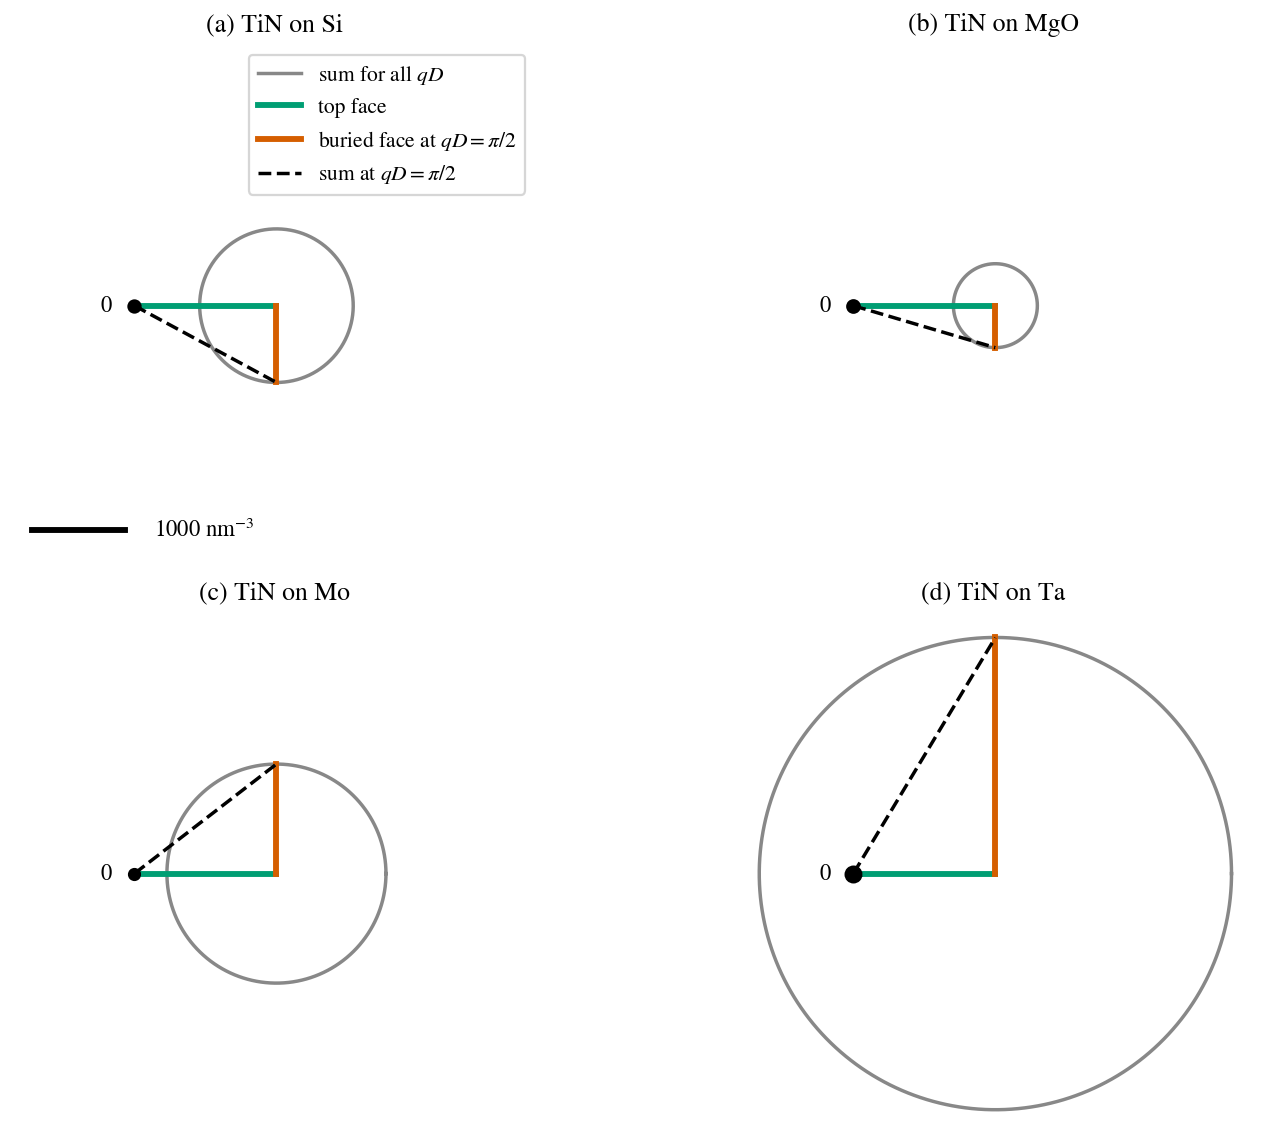

# Choosing a base for measuring a thin film with X-rays

A titanium nitride film reflects X-rays from its top and from its buried underside. As the angle changes, the two reflections alternately reinforce and weaken each other, and the spacing of the resulting bright and dark fringes gives the film's thickness. Which base material makes the dark fringes darkest compared with the bright ones?

Each face reflects in proportion to the jump in electron density across it. The green line is the jump at the top, the same in all four panels. The orange line is the jump at the base. As the angle increases, the orange line swings around the end of the green one, and its tip traces the grey circle. (The angle enters through $qD$, where $D$ is the thickness and $q$ grows with the angle.)

The distance from the black dot to the circle is the strength of the combined wave; its square gives the brightness, once the general fading towards steeper angles is divided out. So look for the circle that passes closest to the dot. There the gap is about 0.35 of the scale bar, while the far side lies about 2.7 bars away. Bright fringes are then roughly $(2.7/0.35)^2\approx 60$ times as bright as dark ones.

Tantalum, with the most electrons per volume, manages only about $(4/1)^2=16$. Its buried face reflects too strongly for the top face to cancel. The ideal is orange as long as green, which for a solid base means twice the film's electron density, about 3000 electrons per cubic nanometre.

Tantalum does have a use. Its brightness swings by about $4^2-1^2=15$ squared bars, against 7 for the best canceller. If a strong, steady background hides the fringes, choose tantalum.

These are calculated values for weak reflection from smooth, sharp faces, with absorption ignored. Roughness or an oxide skin could change the ranking.